# Work done by the current on a two-atom neck

**The setting.** A metallic filament crosses a gate oxide that has broken down. Its narrowest part is modelled by two atoms in a row, atom 1 next to the left electrode L and atom 2 next to the right electrode R. Each atom has one mode, with coordinate $x_j$.

**The result.** For slow atoms and independent electrons, the electronic force on coordinate $x_j$ is

$$F_j=2\sum_{a=L,R}\int\frac{d\varepsilon}{2\pi i}\,f_a(\varepsilon)\left(S^\dagger\frac{\partial S}{\partial x_j}\right)_{aa}.$$

In equilibrium it is a gradient. Under a small voltage its work round a closed path is $W=eVN$, where $N$ is the number of electrons that the same path pumps from L to R without a voltage.

**The question.** The two atoms vibrate with equal amplitude, atom 2 a quarter period behind atom 1. How do the sign and size of $W$ respond when one of these is changed: the voltage, the position of the levels, the phase lag, the amplitude or the hopping between the atoms?

The comments below first fill in the steps behind the result, then answer the question.

## Comment 1: what the symbols fix

The time factor is $e^{-i\varepsilon t'/\hbar}$, with $t'$ the time, and $S$ turns incoming into outgoing amplitudes. Each lead has one channel per spin; the factor 2 counts spin. With $e>0$, the voltage is defined by $\mu_L-\mu_R=eV$, with $\mu_{L,R}=\mu\pm eV/2$. The levels do not shift with $V$, and the temperature is zero where numbers are given.

The neck has the Hamiltonian and Green function

$$H=\begin{pmatrix}u_1&t\\t&u_2\end{pmatrix},\qquad G=\left(\varepsilon-H+\tfrac{i}{2}\Gamma\right)^{-1},\qquad \Gamma=\begin{pmatrix}\Gamma_L&0\\0&\Gamma_R\end{pmatrix}.$$

The widths $\Gamma_a$ and the hopping $t$ depend on neither energy nor coordinates. Motion shifts the site energies, $u_j=u_0+g x_j$. With $K=\Gamma^{1/2}$, the scattering matrix is $S=1-iKGK$.

## Comment 2: why the sign is plus

Differentiation gives $\partial_jS=-iKG(\partial_jH)GK$. The step that is easily skipped is to move $S^\dagger$ through the first factors. From $G-G^\dagger=-iG^\dagger\Gamma G$ follows

$$S^\dagger KG=K\left(G+iG^\dagger\Gamma G\right)=KG^\dagger .$$

Hence

$$\frac{1}{2\pi i}\left(S^\dagger\partial_jS\right)_{aa}=-\frac{1}{2\pi}\mathrm{Tr}\left[(\partial_jH)\,G\Gamma_aG^\dagger\right],$$

where $\Gamma_a$ inside the trace is the part of $\Gamma$ that belongs to lead $a$. The lesser Green function is $G^<=i\sum_af_aG\Gamma_aG^\dagger$, and the density matrix per spin is $\rho=\int d\varepsilon\,G^</(2\pi i)$. The scattering formula is therefore $F_j=-2\,\mathrm{Tr}(\rho\,\partial_jH)$. Here this means $F_j=-g n_j$, with $n_j$ the number of electrons on atom $j$: an occupied level pushes its atom towards lower site energy.

## Comment 3: why equilibrium gives a gradient

With $f_L=f_R=f$ the sum over leads is a full trace, and for unitary $S$

$$\mathrm{Tr}(S^\dagger\partial_jS)=\partial_j\ln\det S .$$

Mixed second derivatives of $\ln\det S$ agree, so the force has no curl. A closed path could still collect a winding of the phase of $\det S$. To exclude it, measure the levels from the energy considered, $d_j=u_j-\varepsilon$. Then $\det S=D^*/D$, with

$$P=|D|^2=\left(d_1d_2-\tfrac14\Gamma_L\Gamma_R-t^2\right)^2+\tfrac14\left(\Gamma_Rd_1+\Gamma_Ld_2\right)^2 .$$

If the second square vanishes, $d_1$ and $d_2$ have opposite signs or are both zero. The first bracket is then negative. So $P>0$ in the whole plane of levels, the phase is single-valued, and the winding is zero.

## Comment 4: where the voltage enters

Define for each lead and energy

$$N_a(\varepsilon)=\frac{2}{2\pi i}\oint\left(S^\dagger dS\right)_{aa}.$$

Comment 3 gives $N_L+N_R=0$. With $N=N_L$, the work becomes

$$W=\int d\varepsilon\,\left(f_L-f_R\right)N(\varepsilon).$$

This step needs no small voltage. At zero temperature the integral runs from $\mu_R$ to $\mu_L$. Expanding $N$ about $\mu$ gives $W=eVN(\mu)$ to first order; the linear term of $N$ integrates to zero over the symmetric window, so the next term is of third order in $V$.

## Comment 5: why this $N$ is the pumped number

Brouwer's formula for a slow cycle at a common chemical potential contains the opposite order of factors, $(dS\,S^\dagger)_{aa}$. It counts the electrons drawn from lead $a$; the Friedel sum rule fixes this sign, because the sum over leads is the growth of the number stored in the neck.

The two orders agree here because $H$ and $K$ are real and symmetric, which makes $S$ symmetric. In a magnetic field $S$ turns into its transpose when the field is reversed. The work at one field then belongs to the number pumped at the opposite field.

With the signs above, $W$ is positive when the cycle carries electrons from the higher to the lower chemical potential. The charge carried from L to R is $-eN$, so the work equals $V$ times the pumped charge in magnitude.

## Comment 6: the curl in closed form

Let $\nu_j$ be the coefficient of $du_j$ in $N$. Comment 2 gives

$$\nu_1=-\frac{\Gamma_L}{\pi P}\left(d_2^2+\tfrac14\Gamma_R^2\right),\qquad \nu_2=-\frac{\Gamma_Lt^2}{\pi P}.$$

By Stokes' theorem $N$ is the integral of $C=\partial\nu_2/\partial u_1-\partial\nu_1/\partial u_2$ over the enclosed area, counted positive when the path turns from the $u_1$ axis towards the $u_2$ axis. Write $q=d_2^2+\Gamma_R^2/4$ and $P_j=\partial P/\partial d_j$. Then

$$\frac{\pi P^2}{\Gamma_L}C=t^2P_1+2d_2P-qP_2=t^2\Gamma_R\left(\Gamma_Rd_1+\Gamma_Ld_2\right).$$

With the transmission per spin $\mathcal T=\Gamma_L\Gamma_Rt^2/P$ this reads

$$C=\frac{\mathcal T}{\pi P}\left(\Gamma_Rd_1+\Gamma_Ld_2\right).$$

The path $x_1=A\cos\theta$, $x_2=A\cos(\theta-\varphi)$ encloses the area $\pi g^2A^2\sin\varphi$ in the plane of levels. For a loop so small that $C$ hardly varies across it,

$$W\approx eV\,\pi g^2A^2\sin\varphi\;C(\mu).$$

Transmission alone thus does not produce work: the weighted level position must differ from $\mu$, and the two modes must move out of step.

## Comment 7: the reference case

All parameters of the neck are assumed: $\Gamma_L=\Gamma_R=\Gamma=$ 0.8 eV, $t=$ 0.5 eV, both levels at rest $d=$ 0.4 eV above $\mu$, $g=$ 2 eV/Å and $A=$ 0.05 Å. The voltage is 0.1 V and the lag is $\varphi=\pi/2$.

The transmission at rest is 0.970 per spin, and $C=$ 1.20 eV$^{-2}$. The small-loop formula gives $N=$ 0.0377. Integrating $\nu_1du_1+\nu_2du_2$ along the actual path gives $N=$ 0.0368, hence $W=$ 3.68 meV per cycle. The electrons do work on the atoms.

The finite-window integral of Comment 4 gives 3.65 meV for the same path, which measures what the first-order step leaves out in this model.

## Comment 8: predictions by reasoning

Each change starts again from the reference case.

1. **Voltage reversed.** $W$ is proportional to $V$ and the path is unchanged. Factor $-1$: the atoms now lose energy to the electrons.

2. **Both levels moved from $d$ above to $d$ below $\mu$.** Changing the signs of $d_1$ and $d_2$ together leaves $P$ alone and reverses $C$. It is a half turn of the plane of levels, so it keeps the sense of the path. Factor $-1$, for a loop of any size.

3. **Both levels moved to $\mu$.** The half turn now maps the path onto itself, so $N=-N$. The work vanishes although current flows.

4. **Lag shortened from $\pi/2$ to $\pi/6$.** The enclosed area goes as $\sin\varphi$. Factor $1/2$ for a small loop.

5. **Both amplitudes doubled.** The area goes as $A^2$. Factor 4 for a small loop.

6. **Hopping halved.** At fixed levels and widths $C$ goes as $t^2/P^2$. The assumed values have $d=\Gamma/2$, so that $P=t^4+\Gamma^2d^2$. Halving $t$ costs a factor 4 in the numerator, but $P$ falls too, though not below $\Gamma^2d^2$. For a small loop the factor therefore lies between $1/4$ and

$$\frac14\left(\frac{t^4+\Gamma^2d^2}{\Gamma^2d^2}\right)^2=\;0.648.$$

The sign stays, and the work falls.

## Comment 9: the same changes by calculation

Each entry uses the first-order work $eVN$, with $N$ integrated along the full path.

| Change | Reasoned factor | $W$ in meV per cycle | Calculated factor |
|---|---|---:|---:|
| none | 1 | 3.68 | 1 |
| voltage reversed | $-1$ | −3.68 | −1.00 |
| levels equally far below $\mu$ | $-1$ | −3.68 | −1.00 |
| levels at $\mu$ | 0 | 0 | 0 |
| lag $\pi/6$ | $1/2$ | 1.83 | 0.497 |
| amplitudes doubled | 4 | 13.8 | 3.75 |
| hopping halved | $1/4$ to 0.648 | 2.27 | 0.615 |

The doubled amplitude gives less than the factor 4, because $C$ is not constant over the larger loop. The sign changes and the zero follow from symmetry and need no small loop.

The level position $d$, common to both atoms at rest, is varied in the plot of the first-order work $eVN$ for the reference hopping $t=$ 0.5 eV and for half that value, with $\Gamma=$ 0.8 eV, $g=$ 2 eV/Å, $A=$ 0.05 Å, $V=$ 0.1 V and $\varphi=\pi/2$ held fixed. Both curves change sign at $\mu$, and each rises to a maximum above it before falling off. They also cross: halving the hopping lowers the work in the reference case, but raises its magnitude when the levels lie closer to $\mu$.

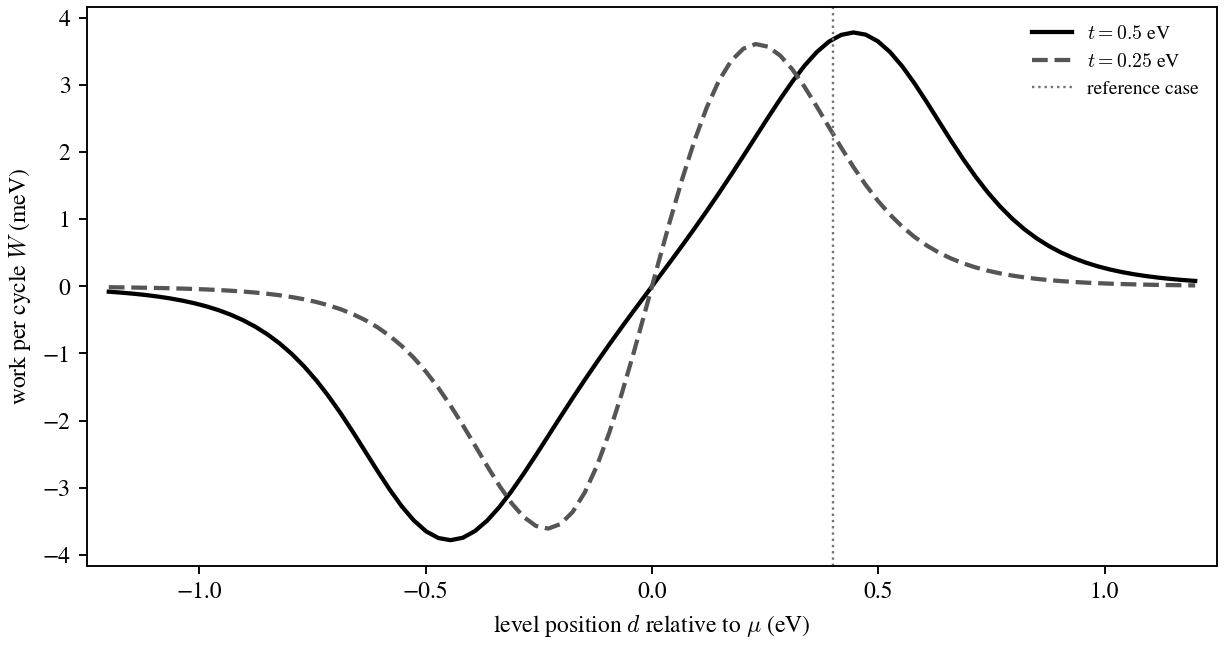

## Comment 10: what the signs mean for the atoms

Reversing the lag, $\varphi\to-\varphi$, runs a small loop in the opposite sense and reverses $W$. So wherever $C$ and $V$ differ from zero, one sense of rotation takes energy from the electrons and the other gives it back. Reversing the voltage exchanges the two senses; it does not remove the one that gains. In this model the gain is removed to first order in $V$ by placing the rest positions of both levels at $\mu$, or by forcing the two modes to move in phase, since the path then encloses no area.